\section*{Equilibrium Jacobian entry of the Scharfetter--Gummel flux}

\subsection*{1. Premises and conventions}

An edge of length $h$ joins node 1 at $x=0$ to node 2 at $x=h$. The nodal electrostatic potentials are $\psi_1,\psi_2$ and the nodal electron densities are $n_1,n_2>0$. The elementary charge is $q>0$. The conventional electron current density $J$ counts as positive from node 1 to node 2. Write
\begin{equation}
V_T=\frac{k_BT}{q},\qquad \delta=\psi_2-\psi_1,\qquad \Delta=\frac{\delta}{V_T}.
\label{eq:defs}
\end{equation}

The premises on the edge are:
\begin{itemize}
\item Temperature $T$ and mobility $\mu>0$ are constant. In particular, $\mu$ does not depend on the field or on the densities.
\item The Einstein relation for Boltzmann statistics holds, so the diffusion coefficient is $\mu V_T$.
\item The potential is linear in $x$, and $J$ is constant along the edge.
\end{itemize}

The drift-diffusion law is then
\begin{equation}
J=q\mu\left(V_T\frac{dn}{dx}-n\frac{d\psi}{dx}\right),\qquad \frac{d\psi}{dx}=\frac{\delta}{h}.
\label{eq:dd}
\end{equation}
The wanted Jacobian entry is $\partial J/\partial\delta$ at fixed $n_1,n_2$. The condition $J=0$ is inserted after the differentiation.

\subsection*{2. The edge flux}

Put $s=x/h$, so that $0\le s\le 1$. Equation \eqref{eq:dd} becomes
\begin{equation}
\frac{dn}{ds}-\Delta\,n=j,\qquad j=\frac{hJ}{q\mu V_T}.
\label{eq:ode}
\end{equation}
Multiplication by $e^{-\Delta s}$ makes the left side a total derivative:
\begin{equation}
\frac{d}{ds}\left(n\,e^{-\Delta s}\right)=j\,e^{-\Delta s}.
\label{eq:total}
\end{equation}
Integration from $s=0$ to $s=1$, with $n(0)=n_1$ and $n(1)=n_2$, gives
\begin{equation}
n_2e^{-\Delta}-n_1=j\int_0^1e^{-\Delta s}\,ds.
\label{eq:integrated}
\end{equation}
Multiply by $e^{\Delta}$ and replace $s$ by $1-s$ in the integral:
\begin{equation}
n_2-n_1e^{\Delta}=j\,M(\Delta),\qquad M(\Delta)=\int_0^1e^{\Delta s}\,ds.
\label{eq:M}
\end{equation}
The integrand is positive, so $M(\Delta)>0$ for every real $\Delta$. Define the Bernoulli function
\begin{equation}
B(\Delta)=\frac{1}{M(\Delta)}=\frac{\Delta}{e^{\Delta}-1}\quad(\Delta\ne0),\qquad B(0)=1.
\label{eq:B}
\end{equation}
Since $M$ is smooth and positive, $B$ is smooth and positive, also at $\Delta=0$. Solving \eqref{eq:M} for $J$ yields
\begin{equation}
J=\frac{q\mu V_T}{h}\,B(\Delta)\left(n_2-n_1e^{\Delta}\right).
\label{eq:factored}
\end{equation}
From \eqref{eq:B},
\begin{equation}
B(-\Delta)=\frac{-\Delta}{e^{-\Delta}-1}=\frac{\Delta e^{\Delta}}{e^{\Delta}-1}=e^{\Delta}B(\Delta),
\label{eq:Bminus}
\end{equation}
and the equality of the outer members also holds at $\Delta=0$. Hence \eqref{eq:factored} is the Scharfetter--Gummel flux
\begin{equation}
J=\frac{q\mu V_T}{h}\left[n_2B(\Delta)-n_1B(-\Delta)\right].
\label{eq:sg}
\end{equation}

\subsection*{3. The zero-current condition}

The factors in front of the bracket in \eqref{eq:factored} are positive. Therefore
\begin{equation}
J=0\quad\Longleftrightarrow\quad n_2=n_1e^{\Delta}\quad\Longleftrightarrow\quad \Delta=\ln\frac{n_2}{n_1}.
\label{eq:zero}
\end{equation}
For given positive densities, one potential difference makes the edge current vanish. If the densities are equal, this difference is zero.

\subsection*{4. Differentiation at fixed densities}

By \eqref{eq:defs}, $\partial\Delta/\partial\delta=1/V_T$. The product rule applied to \eqref{eq:factored} gives
\begin{equation}
\left.\frac{\partial J}{\partial\delta}\right|_{n_1,n_2}
=\frac{q\mu}{h}\left[B'(\Delta)\left(n_2-n_1e^{\Delta}\right)-B(\Delta)\,n_1e^{\Delta}\right].
\label{eq:product}
\end{equation}
At zero current the first term vanishes by \eqref{eq:zero}, since $B'(\Delta)$ is finite. In the second term $n_1e^{\Delta}=n_2$, so
\begin{equation}
\left.\frac{\partial J}{\partial\delta}\right|_{n_1,n_2;\,J=0}=-\frac{q\mu}{h}\,n_2B(\Delta).
\label{eq:short}
\end{equation}
Let $n_1\ne n_2$. Insert $\Delta=\ln(n_2/n_1)$ and $e^{\Delta}-1=(n_2-n_1)/n_1$ into \eqref{eq:B}:
\begin{equation}
n_2B(\Delta)=\frac{n_1n_2}{n_2-n_1}\ln\frac{n_2}{n_1}\equiv n_*.
\label{eq:nstar}
\end{equation}
The result is
\begin{equation}
\boxed{\left.\frac{\partial J}{\partial\delta}\right|_{n_1,n_2;\,J=0}=-g,\qquad
g=\frac{q\mu}{h}\,\frac{n_1n_2\ln(n_2/n_1)}{n_2-n_1}.}
\label{eq:result}
\end{equation}
Numerator and denominator change sign together when $n_2<n_1$, so $g>0$ in both cases. The minus sign follows from the orientation: a higher $\psi_2$ gives a field from node 2 to node 1, and the drift current follows the field.

\subsection*{5. Equal nodal densities}

For $n_1=n_2=n$, condition \eqref{eq:zero} gives $\Delta=0$, and \eqref{eq:short} with $B(0)=1$ gives
\begin{equation}
g=\frac{q\mu n}{h}.
\label{eq:equal}
\end{equation}
This is also the limit of \eqref{eq:result} for $n_2\to n_1$, because $n_*=n_2B(\Delta)$ and $B$ is continuous.

With equal densities the entry keeps this value when current flows. From \eqref{eq:B} and \eqref{eq:Bminus}, $B(\Delta)-B(-\Delta)=B(\Delta)(1-e^{\Delta})=-\Delta$, and \eqref{eq:sg} becomes
\begin{equation}
J=-\frac{q\mu n}{h}\,\delta.
\label{eq:ohm}
\end{equation}
This is Ohm's law for the edge. Its slope at fixed $n$ is $-q\mu n/h$ for every $\delta$.

\subsection*{6. Meaning of the effective density}

At zero current, \eqref{eq:ode} reads $dn/ds=\Delta n$, with solution $n(s)=n_1e^{\Delta s}$. The mean of its reciprocal along the edge is
\begin{equation}
\int_0^1\frac{ds}{n(s)}=\frac{1}{n_1}\int_0^1e^{-\Delta s}\,ds
=\frac{1}{n_1B(-\Delta)}=\frac{1}{n_2B(\Delta)}=\frac{1}{n_*}.
\label{eq:harmonic}
\end{equation}
Thus $n_*$ is the harmonic mean of the density profile along the edge. The slices $ds$ act as resistors in series, each with resistivity $1/(q\mu n(s))$. Since $n(s)$ is monotonic, $n_*$ lies between $n_1$ and $n_2$.

A symmetric form follows with $y=\Delta/2$. At zero current $n_1=\sqrt{n_1n_2}\,e^{-y}$ and $n_2=\sqrt{n_1n_2}\,e^{y}$, so
\begin{equation}
n_*=\sqrt{n_1n_2}\;\frac{y}{\sinh y}.
\label{eq:sym}
\end{equation}
For $y>0$, integration of $\cosh t\ge1$ from 0 to $y$ gives $\sinh y\ge y$, and integration of $1/\cosh^2t\le1$ gives $\tanh y\le y$. Both $y/\sinh y$ and $1/\cosh y$ are even in $y$. Hence
\begin{equation}
\frac{2n_1n_2}{n_1+n_2}=\frac{\sqrt{n_1n_2}}{\cosh y}\;\le\; n_*\;\le\;\sqrt{n_1n_2}.
\label{eq:bounds}
\end{equation}
The effective density lies between the harmonic and the geometric mean of the two nodal values. For small $\Delta$, the series $\sinh y=y+y^3/6+O(y^5)$ gives
\begin{equation}
n_*=\sqrt{n_1n_2}\left[1-\frac{\Delta^2}{24}+O(\Delta^4)\right].
\label{eq:series}
\end{equation}
This form avoids the quotient of two vanishing differences in \eqref{eq:nstar}.

The effective density falls further below the geometric mean as $\Delta$ grows, but stays above the harmonic mean of the nodal values. The plot shows these densities at zero current, divided by $\sqrt{n_1n_2}$, together with the series \eqref{eq:series} cut after the $\Delta^2$ term. The cut series follows $n_*$ at small $\Delta$ and then drops too fast: at $\Delta=4$ it gives 0.33 instead of 0.55.

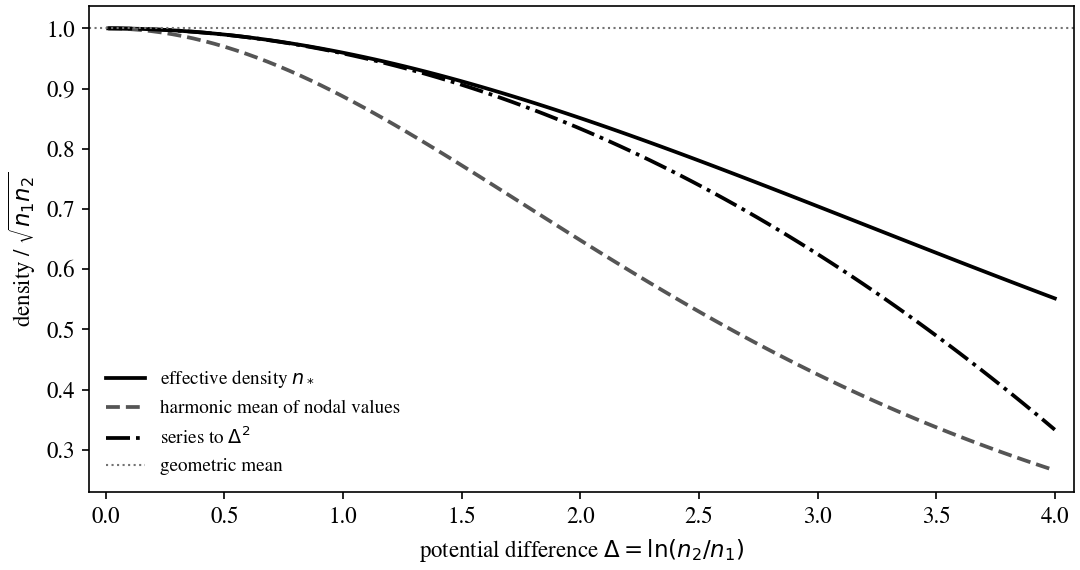

\subsection*{7. Departure from zero current}

Equation \eqref{eq:factored} expresses the bracket $n_2-n_1e^{\Delta}$ through $J$. Inserted into \eqref{eq:product}, it gives
\begin{equation}
\left.\frac{\partial J}{\partial\delta}\right|_{n_1,n_2}
=-\frac{q\mu}{h}\,n_1B(-\Delta)+\frac{B'(\Delta)}{B(\Delta)}\,\frac{J}{V_T}.
\label{eq:general}
\end{equation}
From $B=1/M$,
\begin{equation}
\frac{B'(\Delta)}{B(\Delta)}=-\frac{M'(\Delta)}{M(\Delta)}
=-\frac{\int_0^1s\,e^{\Delta s}\,ds}{\int_0^1e^{\Delta s}\,ds}.
\label{eq:ratio}
\end{equation}
The last quotient is a weighted mean of $s$ on $[0,1]$ and lies between 0 and 1. The second term in \eqref{eq:general} is therefore at most $|J|/V_T$ in magnitude. It vanishes with the current and leaves \eqref{eq:result}.

\subsection*{8. Place in the Newton matrix}

Let $S$ be the area of the box face crossed by the edge, and let the continuity residual of a node be the net outward electron current. The edge contributes $F_1=SJ$ to node 1 and $F_2=-SJ$ to node 2. Since $\partial\delta/\partial\psi_2=1$ and $\partial\delta/\partial\psi_1=-1$, the potential block at zero current is
\begin{equation}
\frac{\partial(F_1,F_2)}{\partial(\psi_1,\psi_2)}=G,\qquad
G=Sg\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
\label{eq:block}
\end{equation}
For any vector $v$, $v^{\mathsf T}Gv=Sg(v_1-v_2)^2\ge0$. The block is symmetric and positive semidefinite, and a common shift of both potentials leaves the residuals unchanged.

The density derivatives contain the same $g$. From \eqref{eq:sg}, with $n_2B(\Delta)=n_1B(-\Delta)=n_*$ at zero current,
\begin{equation}
\frac{\partial J}{\partial n_2}=\frac{q\mu V_T}{h}B(\Delta)=\frac{gV_T}{n_2},\qquad
\frac{\partial J}{\partial n_1}=-\frac{q\mu V_T}{h}B(-\Delta)=-\frac{gV_T}{n_1}.
\label{eq:dens}
\end{equation}
Introduce quasi-Fermi potentials $\varphi_i$ by $n_i=n_r\exp[(\psi_i-\varphi_i)/V_T]$ with a constant reference density $n_r$. Then $V_T\,dn_i/n_i=d\psi_i-d\varphi_i$, and the total differential at zero current is
\begin{equation}
dJ=-g(d\psi_2-d\psi_1)+gV_T\left(\frac{dn_2}{n_2}-\frac{dn_1}{n_1}\right)
=-g(d\varphi_2-d\varphi_1).
\label{eq:quasi}
\end{equation}
The variables held fixed decide the entry. At fixed densities the derivative with respect to $\delta$ is $-g$. At fixed quasi-Fermi potentials it is zero, because the densities then follow the potential and drift and diffusion stay balanced.

\subsection*{9. Numerical illustration: an edge in a uniformly doped resistor}

Take a model of an n-type silicon resistor at 300~K with uniform donor density $N_D=$ 10¹⁷~cm$^{-3}$ and an assumed constant electron mobility of 800~cm$^2$/(V\,s). The donors are taken as fully ionised and the hole charge is left out. The edge has length 10~nm, and its box face is a square of side 100~nm. The thermal voltage is 25.9~mV.

\emph{Converged equilibrium.} Neutrality gives $n_1=n_2=N_D$, and $\delta=0$. Equation \eqref{eq:equal} yields
\begin{equation}
g=\frac{q\mu N_D}{h},\qquad Sg=S\,\frac{q\mu N_D}{h}.
\label{eq:num1}
\end{equation}
The values are $g=$ 1.28 × 10⁷~A/(V\,cm$^2$) and $Sg=$ 1.28~mA/V. By \eqref{eq:ohm}, the reciprocal of $Sg$ is the edge resistance, 780~$\Omega$.

\emph{Trial state of the same edge.} During the iteration, let $\psi_2$ lie 20~mV above $\psi_1$, with equal quasi-Fermi potentials at the two nodes and $n_1=N_D$. Then $\Delta=$ 0.774 and $n_2=N_De^{\Delta}=$ 2.17 × 10¹⁷~cm$^{-3}$. The edge current is zero by \eqref{eq:zero}, although node 2 is not neutral. Equation \eqref{eq:nstar} gives $n_*=$ 1.44 × 10¹⁷~cm$^{-3}$. This lies between the harmonic mean 1.37 × 10¹⁷~cm$^{-3}$ and the geometric mean 1.47 × 10¹⁷~cm$^{-3}$ of the nodal densities, as \eqref{eq:bounds} requires. The Jacobian entry for the current through the face is
\begin{equation}
S\left.\frac{\partial J}{\partial\delta}\right|_{n_1,n_2;\,J=0}=-S\,\frac{q\mu n_*}{h},
\label{eq:num2}
\end{equation}
with the value −1.841~mA/V. A central difference of the flux \eqref{eq:sg}, with $\delta$ shifted by $\pm$0.01~mV at fixed $n_1,n_2$, gives −1.841~mA/V. The magnitude of the entry is 1.44 times its converged value.